Matched resistive-feedback gain block: what happens when one thing changes?

The question

A GaAs HEMT gain block with transconductance gm = 100 mS is to work from 0.1 to 6 GHz between a generator and a load of real impedance Z0 = 50 Ω. A source resistor Rs and a drain-to-gate resistor RF match both ports. Predict the sign and size of the change in input reflection and gain when, one at a time, gm falls, RF rises, Rs is shorted, both terminations rise, or a gate-source capacitance is added.

Model and conventions

The transistor is modelled as a linear, ideal transconductor. Its drain current is gm·vgs, where vgs is the gate-source voltage, and it has no gate current, output conductance or capacitance until change 5. The resistors are lumped and ideal. All results belong to this model.

Port 1 is the gate and port 2 the drain, with voltages v1 and v2 to ground and currents i1 and i2 flowing inward. The time dependence is exp(jωt). S-parameters refer to the impedance of the terminations, and the gain in dB is 20 log10|S21|.

The starting point

The drain current flows through Rs, so vgs = v1/(1 + gm Rs). The effective transconductance is therefore G = 1/(1/gm + Rs), and

i1 = (v1 − v2)/RF,  i2 = G v1 + (v2 − v1)/RF.

Define g = G Z0 and r = RF/Z0. Loading port 2 sets i2 = −v2/Z0, which gives

v2/v1 = (1 − gr)/(r + 1),  Zin = Z0 (r + 1)/(g + 1).  (1)

Driving port 2 with port 1 terminated gives v1 = v2/(r + 1) and an output impedance equal to Zin. Since v1 is the sum of the incident and reflected waves, S11 = (Zin − Z0)/(Zin + Z0) and S21 = (1 + S11) v2/v1. Hence

S11 = S22 = (r − g)/(r + g + 2),  S21 = −2(gr − 1)/(r + g + 2).  (2)

Both reflections vanish when r = g. Then S21 = −2(r² − 1)/(2r + 2) = 1 − r, so the matched design is

RF (1/gm + Rs) = Z0²,  S21 = 1 − RF/Z0.  (3)

With an assumed Rs = 2.5 Ω we get G = 80 mS and RF = 200 Ω. The common value of r and g is r0 = 4, and S21 = −3, an inverting gain of 9.54 dB. Equation (2) contains no frequency, so these values hold across the band.

Two rules for predicting

For gr > 1, differentiating (2) gives

∂|S21|/∂g = 2(r + 1)²/(r + g + 2)²,  ∂|S21|/∂r = 2(g + 1)²/(r + g + 2)².  (4)

Both are positive: raising either g or r raises the gain. Write δ ln g for the logarithm of the ratio of new to old g, and likewise for other quantities. To first order about r = g = r0,

S11 ≈ [r0/(2(r0 + 1))] (δ ln r − δ ln g),  (5)

δ ln|S21| ≈ [r0/(2(r0 − 1))] (δ ln r + δ ln g).  (6)

The reflection follows the difference of the two logarithmic changes, and the gain follows their sum. Here the coefficients are 0.400 in (5) and 0.667 in (6). Multiplying (6) by 20/ln 10 converts it to dB.

Change 1: gm falls to 80 mS

Reasoning. A smaller gm lowers g. By (1), Zin rises above Z0, so S11 turns positive, and by (4) the gain falls. The source resistor softens the change, because differentiating G gives δ ln g ≈ δ ln gm/(1 + gm Rs), a factor of 0.800. Rules (5) and (6) predict S11 ≈ +0.071 and a gain change of -1.03 dB.

Calculation. Now g = 3.33, with r unchanged. Equation (2) gives S11 = +0.071 and S21 = −2.64, a gain change of -1.10 dB.

Change 2: RF rises to 240 Ω

Reasoning. A larger RF draws less current from the gate node, so Zin rises and S11 again turns positive. This time the gate voltage and the magnitude of v2/v1 both grow, so the gain rises. The rules predict S11 ≈ +0.073 and a gain change of +1.06 dB.

Calculation. With r = 4.80 and g unchanged, (2) gives S11 = +0.074 and S21 = −3.37, a gain change of +1.01 dB.

Change 3: Rs is shorted

Reasoning. The whole of v1 now controls the transistor, so g grows by the factor 1 + gm Rs. The gain rises, Zin drops below Z0, and S11 turns negative. The rules predict S11 ≈ -0.089 and a gain change of +1.29 dB.

Calculation. With g = gm Z0 = 5 and r unchanged, (2) gives S11 = -0.091 and S21 = −3.45, a gain change of +1.23 dB.

Raising RF to gm Z0² = 250 Ω restores the match and raises the gain further, to 12.0 dB. Because G ≤ gm for Rs ≥ 0, equation (3) makes |S21| = gm Z0 − 1 the largest matched gain of this circuit at the given gm and Z0.

Change 4: both terminations rise to 75 Ω

Reasoning. Multiplying Z0 by k divides r by k and multiplies g by k. The two changes add in (5), so S11 turns negative for k > 1. With k = 1.50 the prediction is S11 ≈ -0.324. They cancel in (6), so the gain has no first-order change.

To find its sign, note that gr stays fixed in (2), while the denominator becomes 2 + r0(k + 1/k). This is smallest at k = 1, so the gain falls whether the terminations rise or fall. Expanding in ln k gives

δ ln|S21| ≈ −r0 (ln k)²/(2(r0 + 1)),

which predicts -0.57 dB.

Calculation. With r = 2.67 and g = 6, (2) gives S11 = -0.312 and S21 = −2.81, a gain change of -0.56 dB.

Change 5: a gate-source capacitance is added

Take an assumed Cgs = 0.3 pF between the gate and the top of Rs, with the original resistors.

Reasoning. For the prediction, leave out the capacitor's own current through Rs. The capacitor then sees the fraction 1/(1 + gm Rs) of v1, so it acts as a capacitance Cgs/(1 + gm Rs) from gate to ground. Define τ = Z0 Cgs/(1 + gm Rs) = 12 ps. The generator and the matched input in parallel present Z0/2 to this capacitance, forming a low-pass filter with time constant τ/2.

We therefore expect S11 ≈ −jωτ/2, first order in frequency, and a power gain reduced by the factor 1/(1 + (ωτ/2)²), a second-order change. At 6 GHz this predicts |S11| ≈ 0.226 and a gain change of -0.22 dB.

Calculation. The capacitor current also flows through Rs, so vgs = v1/[1 + (gm + jωCgs)Rs]. Put x = jωτ and ρ = Rs/Z0. In (1), g becomes r0/(1 + ρx), and the gate current adds x/(1 + ρx) to Z0/Zin. The steps that led to (2) now give

S11 = −Px/[2(r0 + 1) + Qx],

S21 = −2(r0² − 1 − ρx)/[2(r0 + 1) + Qx],  (7)

where P = r0 + 1 − ρr0 = 4.80 and Q = r0 + 1 + ρ(r0 + 2) = 5.30.

At 0.1 GHz, |S11| = 0.0036. At 6 GHz, |S11| = 0.211 and the gain has changed by -0.24 dB.

By (7), |S11| grows monotonically with frequency and reaches a chosen limit ε < P/Q at

ωτ = 2(r0 + 1)ε/√(P² − ε²Q²).

For ε = 0.1 this happens at 2.78 GHz, inside the band. Holding that limit up to 6 GHz with these resistors requires Cgs ≤ 0.139 pF.

The answers side by side

gm falls: S11 is positive and the gain falls.
RF rises: S11 is positive and the gain rises.
Rs is shorted: S11 is negative and the gain rises.
Both terminations rise: S11 is negative and the gain falls.
Cgs is added: S11 is complex and grows with frequency, and the gain falls.

The first four changes give four different pairs of signs, and the fifth is the one that depends on frequency. Within this list, S11 and the gain together identify which change was made.

The gain change given by (2) is plotted against S11 as one thing at a time moves away from the matched design with r = g = 4 and no capacitance. The curves for g (set by gm or Rs) and for RF cross at the match with opposite slopes, while the curve for the terminations has its maximum there. Changes 1 to 4, marked as points, fall in four different quadrants: lower right, upper right, upper left and lower left, in that order.

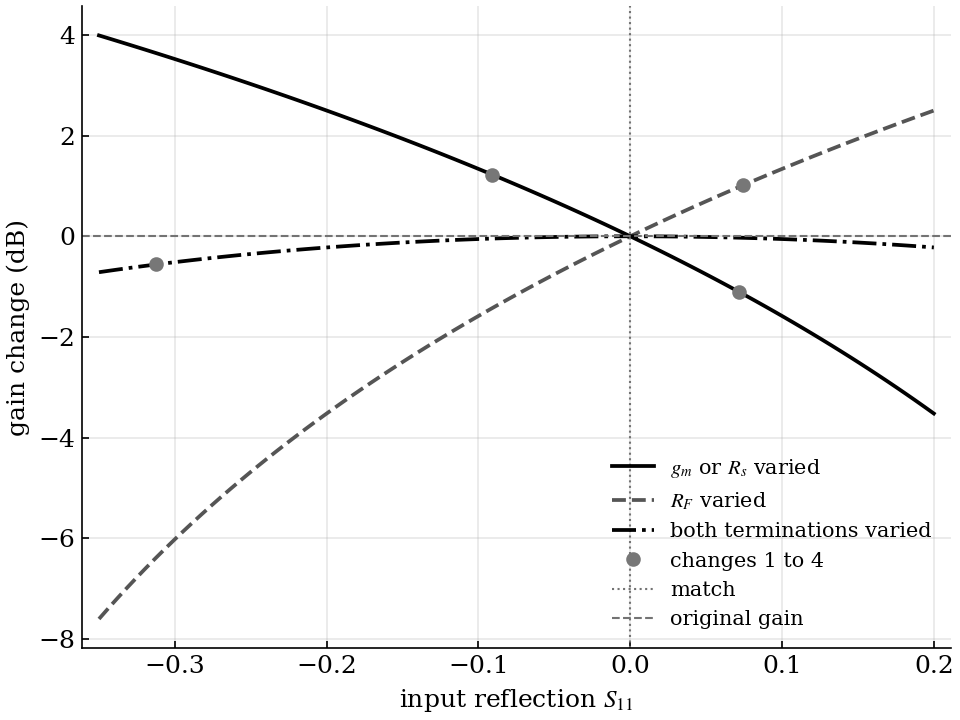

